# How long does a frozen-out acceptor in silicon take to ionise at 50 K?

## Question

I am modelling a p-type silicon layer doped with indium and held at 50 K, where the acceptors of the undepleted material are almost all neutral. For a donor I have the expression

$$\tau=\frac{g\,\exp(E_d/k_BT)}{c\,N_c},$$

with $c$ the capture coefficient of the ionised donor. How does it follow from detailed balance, and what does it become for an acceptor and holes? Why does this time delay the depletion edge, when the acceptors in the undepleted bulk return to equilibrium far sooner?

## Answer

For an acceptor with ionisation energy $E_a$ the mean ionisation time is

$$\boxed{\tau=\frac{g\,\exp(E_a/k_BT)}{c_p\,N_v}}$$

Here $c_p$ is the coefficient for capture of a hole by the ionised acceptor, $N_v$ is the effective density of states of the valence band, and $g$ is the number of states of the neutral acceptor divided by that of the ionised one. The derivation balances capture against emission in equilibrium, then removes the free holes.

### Premises and conventions

Energies are electron energies. The valence edge is $E_v$, the acceptor level is $E_A$, and $E_a=E_A-E_v>0$. The elementary charge is $q>0$. A neutral acceptor $A^0$ is an ionised acceptor $A^-$ with a bound hole, so ionisation is

$$A^0\;\rightleftharpoons\;A^-+h^+ .$$

The premises are these:

1. The lattice and the thermal radiation have temperature $T$.
2. Free holes are dilute, so they follow Boltzmann statistics, and their bands are parabolic.
3. The neutral acceptor is in its ground multiplet of $g_0$ states. The ionised acceptor has $g_-$ states, and $g=g_0/g_-$.
4. Holes are exchanged between an acceptor and the valence band. There is no direct transfer between acceptors, no ionisation by external light and no impact ionisation.
5. Capture involves one free hole, so $c_p$ does not depend on the hole density $p$. A capture counts once the hole has reached the ground multiplet.
6. The electric field is weak enough to leave the emission rate at its zero-field value. Step 7 turns this into a condition on the field.

### Step 1: free holes in equilibrium

Let $\varepsilon\ge0$ be the energy of a hole measured downward from $E_v$. With the density-of-states mass $m_h$, the bands contain

$$D(\varepsilon)=\frac{1}{2\pi^2}\left(\frac{2m_h}{\hbar^2}\right)^{3/2}\sqrt{\varepsilon}$$

states per volume and energy. This includes a twofold degeneracy for each band. For several bands meeting at $E_v$, the mass is defined by $m_h^{3/2}=\sum_i m_i^{3/2}$, because their densities of states add.

At chemical potential $\mu$, a state at $\varepsilon$ holds a hole with probability $\exp[-(\varepsilon+\mu-E_v)/k_BT]$. Hence

$$p=\exp\!\left(\frac{E_v-\mu}{k_BT}\right)\int_0^\infty D(\varepsilon)\,e^{-\varepsilon/k_BT}\,d\varepsilon .$$

The integral of $\sqrt{\varepsilon}\,e^{-\varepsilon/k_BT}$ is $\tfrac{\sqrt\pi}{2}(k_BT)^{3/2}$, so

$$p=N_v\exp\!\left(\frac{E_v-\mu}{k_BT}\right),\qquad
N_v=2\left(\frac{m_hk_BT}{2\pi\hbar^2}\right)^{3/2}. \tag{1}$$

### Step 2: acceptors in equilibrium

The ionised acceptor holds one electron more than the neutral one. If their energies are $E_-$ and $E_0$, the level is $E_A=E_--E_0$. The grand partition function of one acceptor, counting electrons from the neutral state, is

$$Z=g_0\,e^{-E_0/k_BT}+g_-\,e^{-(E_--\mu)/k_BT}.$$

The two terms are the relative weights of the neutral and ionised states. Their ratio gives the densities $N^0$ and $N^-$:

$$\frac{N^-}{N^0}=\frac1g\exp\!\left(\frac{\mu-E_A}{k_BT}\right). \tag{2}$$

The factor $g$ stands in the denominator because a larger number of neutral states favours the neutral acceptor.

### Step 3: eliminate the chemical potential

Multiply (1) by (2). The chemical potential cancels:

$$\frac{p\,N^-}{N^0}=p_1,\qquad
p_1=\frac{N_v}{g}\exp\!\left(-\frac{E_a}{k_BT}\right). \tag{3}$$

The density $p_1$ depends on temperature and on the properties of the acceptor and the band. It does not depend on the doping. When $p=p_1$, half of the acceptors are ionised.

### Step 4: detailed balance

Captures occur at the rate $c_p\,p\,N^-$ per volume. Let $e_p$ be the probability per unit time that a neutral acceptor emits its hole. Emissions then occur at the rate $e_pN^0$ per volume.

In thermal equilibrium, detailed balance equates the rate of each process with that of its reverse. Summed over the capture channels contained in $c_p$ and their reverses, this gives

$$e_pN^0=c_p\,p\,N^- .$$

Using (3),

$$e_p=c_p\,p_1=\frac{c_pN_v}{g}\exp\!\left(-\frac{E_a}{k_BT}\right). \tag{4}$$

Equilibrium has served to find the value of $e_p$. By the premises, emission is driven by the lattice and the thermal radiation, not by free holes. The same $e_p$ therefore applies after the holes have been swept away.

### Step 5: from a rate to a mean time

Take an acceptor that is neutral at $t=0$ in a region without free holes. The probability $S(t)$ that it is still neutral obeys $dS/dt=-e_pS$ with $S(0)=1$, so $S=e^{-e_pt}$. The probability density of the ionisation time is $-dS/dt=e_pe^{-e_pt}$, and its mean is

$$\tau=\int_0^\infty t\,e_p\,e^{-e_pt}\,dt=\frac1{e_p}
=\frac{g\,\exp(E_a/k_BT)}{c_pN_v}. \tag{5}$$

This is the boxed result. For a donor, the same steps hold with electrons in place of holes, $N_c$ in place of $N_v$, and $E_d=E_c-E_D$ in place of $E_a$. They give your expression, again with $g$ as the neutral-to-ionised ratio.

The logarithmic slope of $\tau$ is not simply $E_a$. If $E_a$ is constant and $c_p\propto T^{-s}$, then $\tau\propto T^{s-3/2}\exp(E_a/k_BT)$, and

$$\frac{d\ln\tau}{d(1/k_BT)}=E_a+\left(\tfrac32-s\right)k_BT .$$

### Step 6: why the depletion edge waits

Let $f=N^-/N_A$ be the ionised fraction at a fixed position, where $N_A$ is the acceptor density. Capture and emission give

$$\frac{df}{dt}=\frac{1-f}{\tau}-c_p\,p\,f. \tag{6}$$

**Constant hole density.** Suppose $p$ jumps to a new value at $t=0$ and stays there. Equation (6) is then linear, with solution

$$f(t)=f_\infty+(f_0-f_\infty)e^{-t/\tau_r},$$

$$f_\infty=\frac{p_1}{p_1+p},\qquad
\tau_r=\frac{1}{e_p+c_pp}=f_\infty\,\tau .$$

The relaxation time is the ionisation time multiplied by the final ionised fraction. Where depletion leads to full ionisation, the time is $\tau$. Where the final fraction is one half, it is $\tau/2$.

**Changing hole density.** During a real transient the space charge changes the potential, which in turn changes $p$. A bound on the delay needs no solution of that coupled problem. From (6),

$$\frac{d}{dt}\left[(1-f)e^{t/\tau}\right]=c_p\,p\,f\,e^{t/\tau}\ge0 .$$

The bracket cannot fall below its initial value $1-f_0$, so for every history of $p(t)\ge0$

$$f(t)\le1-(1-f_0)e^{-t/\tau}. \tag{7}$$

Equality holds if $p=0$ throughout. Solving (7) for the time needed to reach a fraction $f>f_0$ gives

$$t\ge\tau\ln\frac{1-f_0}{1-f}. \tag{8}$$

Define the depletion edge as the surface where $f=1/2$. For this edge to arrive at a place that was frozen out, with $f_0<1/2$, at least

$$t_{1/2}=\tau\ln[2(1-f_0)]$$

must pass. A voltage step can remove free holes sooner, but the fixed negative charge of the depletion layer has to wait for emission. This is how $\tau$ sets the delay.

**Undepleted bulk.** Now take neutral material in which acceptors are the only charged defects. Neutrality requires $N^-=p$, and the rate equation becomes

$$\frac{dp}{dt}=c_pp_1(N_A-p)-c_pp^2 .$$

Its stationary solution is

$$p_b=\frac{\sqrt{p_1^2+4p_1N_A}-p_1}{2}.$$

A small deviation from $p_b$ decays at the rate $c_p(p_1+2p_b)$, which gives

$$\tau_b=\frac{1}{c_p\sqrt{p_1^2+4p_1N_A}}
=\frac{\tau}{\sqrt{1+4N_A/p_1}}. \tag{9}$$

For $N_A\gg p_1$ the bulk is much faster than an isolated neutral acceptor. A tiny change in the ionised fraction restores its equilibrium, and recapture contributes to the decay. A newly depleted region must ionise a large fraction of its acceptors, with few holes or none to recapture. The two times answer different questions.

### Step 7: the condition on the field

A field $F$ pulls the escaping hole away from the negative acceptor. Along the direction of the force, at distance $z$, a classical barrier model with relative permittivity $\epsilon_r$ has the potential energy

$$U(z)=-\frac{q^2}{4\pi\epsilon_r\epsilon_0z}-qFz .$$

Setting $dU/dz=0$ puts the maximum at $z_m=\sqrt{q/(4\pi\epsilon_r\epsilon_0F)}$. There both terms are equal, and the barrier lies below its zero-field height by

$$\delta=\sqrt{\frac{q^3F}{\pi\epsilon_r\epsilon_0}} .$$

With an unchanged prefactor, this model multiplies $\tau$ by $\exp(-\delta/k_BT)$. The zero-field result therefore requires $\delta\ll k_BT$, or

$$F\ll F_1=\frac{\pi\epsilon_r\epsilon_0(k_BT)^2}{q^3}. \tag{10}$$

If the field raises the emission rate but keeps it below some value $e_{\max}$, the argument for (8) still works with $\tau$ replaced by $1/e_{\max}$.

### Numerical illustration: a model In acceptor at 50 K

The conditions are $T=$ 50 K and $N_A=$ 10¹⁶ cm$^{-3}$. The indium acceptor is represented by these assumed parameters:

- ionisation energy $E_a=$ 0.15 eV;
- state ratio $g=$ 4, from a fourfold neutral ground multiplet and a single ionised state;
- density-of-states mass $m_h=$ 0.6 $m_e$, where $m_e$ is the free-electron mass;
- capture coefficient $c_p=$ 10⁻⁶ cm$^3$/s.

The times below are results of this model, not measured properties of indium in silicon.

The model leaves out the split-off valence band. Its edge lies 0.044 eV below $E_v$ (compiled value at 300 K, Ioffe Institute NSM archive), and this splitting is assumed to hold at 50 K. If that band had the same density-of-states mass, it would add a fraction 3.67 × 10⁻⁵ to $N_v$.

**Ionisation time.** Equation (1) gives $N_v=$ 7.94 × 10¹⁷ cm$^{-3}$. The exponent is $E_a/k_BT=$ 34.8. Inserting both into (5),

$$\tau=\frac{g\,\exp(E_a/k_BT)}{c_pN_v},$$

gives **$\tau=$ 6630 s**.

**Bulk before depletion.** Equation (3) gives $p_1=$ 151 cm$^{-3}$. The equilibrium hole density is $p_b=$ 1.23 × 10⁹ cm$^{-3}$, less than a millionth of $N_v$, which satisfies the dilute-hole premise. The initial ionised fraction is $f_0=p_b/N_A=$ 1.23 × 10⁻⁷. Small disturbances of the neutral bulk decay in $\tau_b=$ 4.07 × 10⁻⁴ s, less than a millionth of $\tau$.

The ionisation time $\tau$ of an isolated neutral acceptor is compared here with the relaxation time $\tau_b$ of the neutral bulk as the temperature varies, with $N_A=$ 10¹⁶ cm$^{-3}$, $E_a=$ 0.15 eV, $g=$ 4, $m_h=$ 0.6 $m_e$ and $c_p=$ 10⁻⁶ cm$^3$/s held fixed. Both times fall steeply on warming, and $\tau$ falls faster, so the gap between them narrows. The bulk nevertheless remains much the faster of the two over the whole range shown.

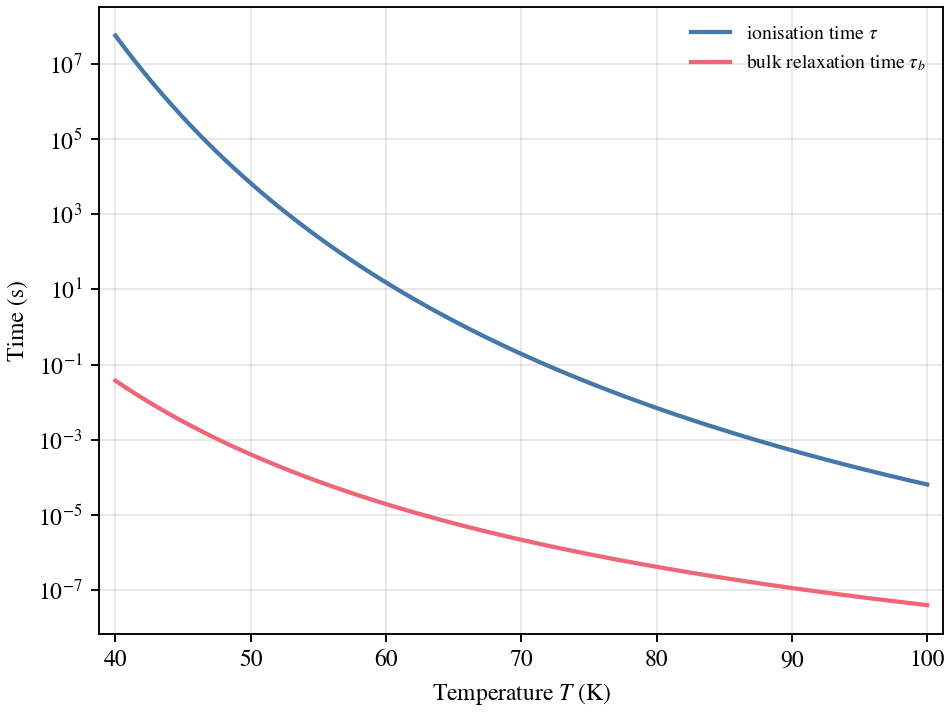

**Delay after depletion.** By (8), the half-ionised edge needs at least 4600 s to arrive at a place that was in bulk equilibrium. Ionising nine tenths of the acceptors there takes at least 1.53 × 10⁴ s.

**Field condition.** With $\epsilon_r=$ 11.7 (compiled value at 300 K, Ioffe Institute), assumed to hold at 50 K, equation (10) gives $F_1=$ 377 V/cm. The zero-field times above apply for $F\ll F_1$. At $F=F_1/100$ the barrier model lowers the exponent by one tenth. At $F=F_1$ it lowers the exponent by one and shortens the ionisation time to 2440 s.